\section*{Electron--phonon resistance at a metal--dielectric interface}

\subsection*{Model and result}

Metal fills $x>0$, a dielectric fills $x<0$. Electrons and phonons in the metal have temperatures $T_e(x)$, $T_p(x)$ and conductivities $k_e$, $k_p$. They exchange the power $g(T_e-T_p)$ per volume. All coefficients are positive constants and the state is steady.

Heat fluxes are counted positive towards the interface, i.e. along $-x$:
\begin{equation}
J_e=k_eT_e',\qquad J_p=k_pT_p'.
\end{equation}
With $\theta=T_e-T_p$ the energy balances, away from heat sources, are
\begin{equation}
J_e'=g\theta,\qquad J_p'=-g\theta. \label{bal}
\end{equation}
Electrons carry no heat into the dielectric. Phonons cross through a conductance $G_{pp}$ per area:
\begin{equation}
J_e(0)=0,\qquad J_p(0)=q=G_{pp}\,[T_p(0)-T_d], \label{bc}
\end{equation}
where $T_d$ is the dielectric temperature at the interface.

\textbf{Thick metal.} Far from the interface $\theta\to0$, and both temperatures approach the line $T_0+qx/K$ with $K=k_e+k_p$. The interface resistance is defined by the extrapolated value $T_0$:
\begin{equation}
R=\frac{T_0-T_d}{q}=\frac1{G_{pp}}+R_{ep},\qquad R_{ep}=\frac{T_0-T_p(0)}{q}.
\end{equation}
The result to be derived is
\begin{equation}
R_{ep}=\left(\frac{k_e}{k_e+k_p}\right)^{3/2}\frac1{\sqrt{gk_p}}. \label{thick}
\end{equation}

\textbf{Heated film.} The metal fills $0<x<d$, its outer face is insulated, and a power $q$ per area is fed to the electrons. Take $k_e\to\infty$ at fixed $d,k_p,g$, so that $T_e$ is uniform. Now $R_{ep}=[T_e-T_p(0)]/q$, and the result is
\begin{equation}
R_{ep}=\frac{\coth(d/l)}{\sqrt{gk_p}},\qquad l=\sqrt{k_p/g}. \label{film}
\end{equation}

\subsection*{Route A: solve the temperature equations}

\textbf{Thick metal.} Divide the balances \eqref{bal} by $k_e$ and $k_p$ and subtract:
\begin{equation}
\theta''=\frac{\theta}{\delta^2},\qquad \delta=\left[g\left(\frac1{k_e}+\frac1{k_p}\right)\right]^{-1/2}.
\end{equation}
The solution that decays into the metal is $\theta=\theta_0e^{-x/\delta}$. From \eqref{bc}, $T_e'(0)=0$ and $T_p'(0)=q/k_p$, so $\theta'(0)=-q/k_p$ and
\begin{equation}
\theta_0=\frac{q\delta}{k_p}.
\end{equation}
The sum of the balances gives $J_e+J_p=q$ at every $x$. One integration gives
\begin{equation}
k_eT_e+k_pT_p=K T_0+qx .
\end{equation}
Insert $T_e=T_p+\theta$:
\begin{equation}
T_p=T_0+\frac{qx}{K}-\frac{k_e}{K}\,\theta .
\end{equation}
At $x=0$ this yields
\begin{equation}
R_{ep}=\frac{k_e}{K}\frac{\delta}{k_p}
=\frac{k_e}{K}\,\frac1{k_p}\sqrt{\frac{k_ek_p}{gK}}
=\left(\frac{k_e}{K}\right)^{3/2}\frac1{\sqrt{gk_p}},
\end{equation}
which is \eqref{thick}.

\textbf{Film.} With $T_e$ uniform, $\theta'=-T_p'$ and the phonon balance is $k_p\theta''=g\theta$. The insulated face requires $\theta'(d)=0$, hence
\begin{equation}
\theta=A\cosh\frac{d-x}{l},\qquad
J_p=-k_p\theta'=\frac{k_pA}{l}\sinh\frac{d-x}{l}.
\end{equation}
Set $J_p(0)=q$ and divide:
\begin{equation}
R_{ep}=\frac{\theta(0)}{q}=\frac{l}{k_p}\coth\frac dl .
\end{equation}
Since $l/k_p=1/\sqrt{gk_p}$, this is \eqref{film}.

\subsection*{Route B: minimise a quadratic form of the fluxes}

No temperature profile is solved for here. The resistance is the minimum of an integral, and completing a square gives that minimum.

\textbf{Thick metal, the integral.} Write $J$ for the phonon flux; the electron flux is $q-J$. Define
\begin{equation}
D[J]=\int_0^\infty\!\left[\frac{J^2}{k_p}+\frac{(q-J)^2}{k_e}-\frac{q^2}{K}+\frac{J'^2}{g}\right]dx
\end{equation}
for trial fluxes with $J(0)=q$ and $J\to qk_p/K$ far away, fast enough for the integral to converge.

\emph{Value at the true flux.} By \eqref{bal},
\begin{equation}
J_eT_e'+J_pT_p'+g\theta^2=(J_eT_e+J_pT_p)' .
\end{equation}
Integrate from $0$ to $L$. The upper end tends to $q(T_0+qL/K)$, and the lower end is $qT_p(0)$. Subtracting $q^2L/K$ and letting $L\to\infty$ gives
\begin{equation}
D[J_p]=q\,[T_0-T_p(0)]=q^2R_{ep}.
\end{equation}

\emph{The true flux is the minimiser.} Put $J=J_p+\eta$ with $\eta(0)=0$ and $\eta\to0$ far away. The part of $D$ linear in $\eta$ is
\begin{equation}
2\int_0^\infty(T_p'\eta-T_e'\eta-\theta\eta')\,dx=-2\int_0^\infty(\theta\eta)'\,dx=0 .
\end{equation}
The quadratic part is positive for $\eta\neq0$. Hence $q^2R_{ep}=\min D$.

\textbf{Thick metal, the minimum.} Let $j=J-qk_p/K$ and $r=1/k_e+1/k_p$. The terms linear in $j$ cancel, and
\begin{align}
D&=\int_0^\infty\left(rj^2+\frac{j'^2}{g}\right)dx\notag\\
&=\int_0^\infty\frac{(j'+\sqrt{rg}\,j)^2}{g}\,dx+\sqrt{\frac rg}\;j(0)^2 .
\end{align}
The square vanishes for $j=j(0)e^{-\sqrt{rg}\,x}$, an admissible trial. With $j(0)=qk_e/K$ and $r=K/(k_ek_p)$,
\begin{equation}
R_{ep}=\sqrt{\frac{K}{gk_ek_p}}\left(\frac{k_e}{K}\right)^2
=\left(\frac{k_e}{K}\right)^{3/2}\frac1{\sqrt{gk_p}} .
\end{equation}

\textbf{Film.} For uniform $T_e$ the integral is
\begin{equation}
D[J]=\int_0^d\left(\frac{J^2}{k_p}+\frac{J'^2}{g}\right)dx,\qquad J(0)=q,\quad J(d)=0 .
\end{equation}
At the true flux the integrand is $-J_p\theta'-J_p'\theta=-(J_p\theta)'$, so $D=q\theta(0)=q^2R_{ep}$. The part linear in a variation $\eta$ is $-2\int_0^d(\theta\eta)'dx=0$, because $\eta(0)=\eta(d)=0$. The true flux is again the minimiser.

To complete the square, take a function $W(x)$ with $gW^2-W'=1/k_p$. Then
\begin{equation}
\frac{J^2}{k_p}+\frac{J'^2}{g}=\frac{(J'+gWJ)^2}{g}-(WJ^2)' .
\end{equation}
The choice
\begin{equation}
W=\frac1{\sqrt{gk_p}}\coth\frac{d-x}{l}
\end{equation}
satisfies the condition, since $\coth^2u-1/\sinh^2u=1$. At the outer face $WJ^2\to0$: the Cauchy--Schwarz inequality gives $J(x)^2\le(d-x)\int_x^dJ'^2dx$, while $W$ grows as $1/(d-x)$. Therefore $D\ge W(0)q^2$. Equality holds for $J=q\sinh[(d-x)/l]/\sinh(d/l)$, which makes the square vanish. Thus $R_{ep}=W(0)$, which is \eqref{film}.

\textbf{Thin-film limit.} The trial $J=q(1-x/d)$ gives an upper bound. Dropping $J^2/k_p$ and applying Cauchy--Schwarz to $J'$ gives a lower one:
\begin{equation}
\frac1{gd}<R_{ep}<\frac1{gd}+\frac d{3k_p}. \label{bounds}
\end{equation}
Hence $gd\,R_{ep}\to1$ as $d/l\to0$. For $d/l\to\infty$, \eqref{film} tends to $1/\sqrt{gk_p}$, which is also the limit of \eqref{thick} for $k_e/k_p\to\infty$.

The bounds \eqref{bounds} enclose the exact film result \eqref{film}; all three are plotted against $d/l$, with $R_{ep}$ in units of $1/\sqrt{gk_p}$, so that no other parameter enters. The curves merge for thin films. For thick films the exact result levels off at 1, while the upper bound rises and the lower bound keeps falling.

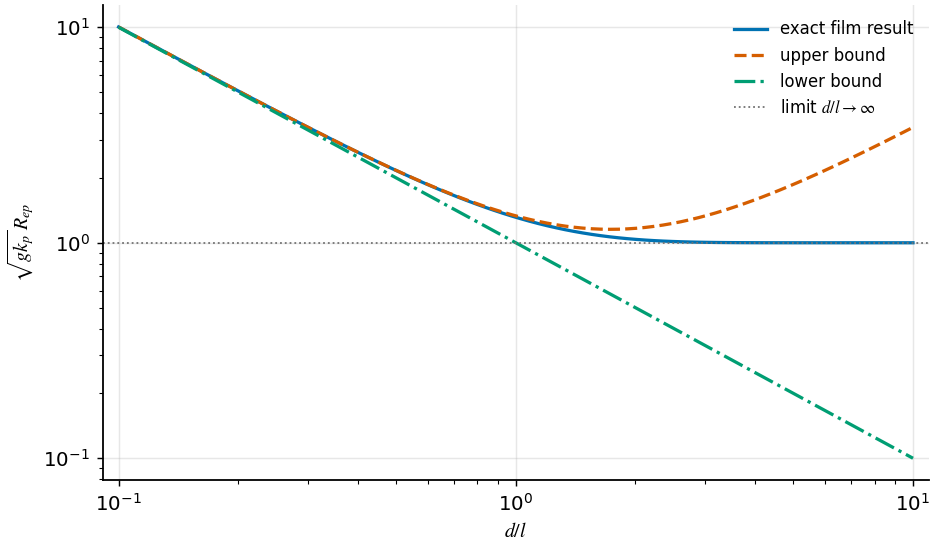

\subsection*{What each route assumes}

\textbf{Both routes:} steady state; Fourier conduction in each carrier; exchange linear in $T_e-T_p$; no electron heat flux into the dielectric. The thick-metal result also assumes $\theta\to0$ far away. The film result assumes uniform $T_e$ and an insulated outer face.

\textbf{Route A} uses constant $k_e,k_p,g$ from the start, to obtain linear equations with exponential solutions. It delivers the temperature profiles.

\textbf{Route B} uses the positivity of the coefficients, to make the stationary flux a minimiser. In the film, that step remains valid if $k_p$ and $g$ depend on $x$, because it differentiates neither. Constancy enters in the explicit $W$. Any admissible trial flux gives an upper bound on $R_{ep}$.

\subsection*{Model contact film with and without an underlayer}

Put an underlayer (index $u$, thickness $d_u$) between the dielectric and the film (index $m$, thickness $d_m$). Premises: one uniform $T_e$ in both layers; $T_p$ and $J_p$ continuous at the internal plane. By \eqref{film} the film delivers the phonon flux $Y_m\theta$ to the underlayer at that plane, with
\begin{equation}
Y_m=\sqrt{g_mk_m}\,\tanh\frac{d_m}{l_m}.
\end{equation}
Here $k_m,k_u$ are phonon conductivities and $l_i=\sqrt{k_i/g_i}$. Let $Y_u=\sqrt{g_uk_u}$ and $s=(d_u-x)/l_u$. In the underlayer,
\begin{equation}
\theta\propto\cosh s+\frac{Y_m}{Y_u}\sinh s,\qquad J_p=-k_u\theta' .
\end{equation}
With $t=\tanh(d_u/l_u)$, the ratio $J_p/\theta$ at $x=0$ is
\begin{equation}
\frac1{R_{ep}}=Y_u\frac{Y_m+Y_ut}{Y_u+Y_mt},\qquad
\frac1{R_{ep}}-Y_m=\frac{t\,(Y_u^2-Y_m^2)}{Y_u+Y_mt}.
\end{equation}
The underlayer lowers $R_{ep}$ if and only if $Y_u>Y_m$.

The film is 5 nm thick and the underlayer 1 nm. The material parameters are assumed:

\begin{center}
\begin{tabular}{lll}
assumed parameter & film & underlayer\\ \hline
$g$ (W\,m$^{-3}$\,K$^{-1}$) & 2.5 × 10¹⁶ & 10¹⁸\\
$k_p$ (W\,m$^{-1}$\,K$^{-1}$) & 3 & 5
\end{tabular}
\end{center}

The phonon conductance into the dielectric is assumed to be 10⁸ W\,m$^{-2}$\,K$^{-1}$ in both stacks. The film has $l_m=$ 11.0 nm. The model gives, in m$^2$\,K/W:

\begin{center}
\begin{tabular}{lll}
 & without underlayer & with underlayer\\ \hline
$R_{ep}$ & 8.55 × 10⁻⁹ & 9.68 × 10⁻¹⁰\\
$1/G_{pp}+R_{ep}$ & 1.85 × 10⁻⁸ & 1.10 × 10⁻⁸
\end{tabular}
\end{center}

Without the underlayer, the bounds \eqref{bounds} are 8.00 × 10⁻⁹ and 8.56 × 10⁻⁹ m$^2$\,K/W. The condition $Y_u>Y_m$ holds for these parameters, so the underlayer lowers $R_{ep}$.

For a thick layer of the film metal, with an assumed $k_e$ of 200 W\,m$^{-1}$\,K$^{-1}$, \eqref{thick} gives $R_{ep}=$ 3.57 × 10⁻⁹ m$^2$\,K/W and $\delta=$ 10.9 nm.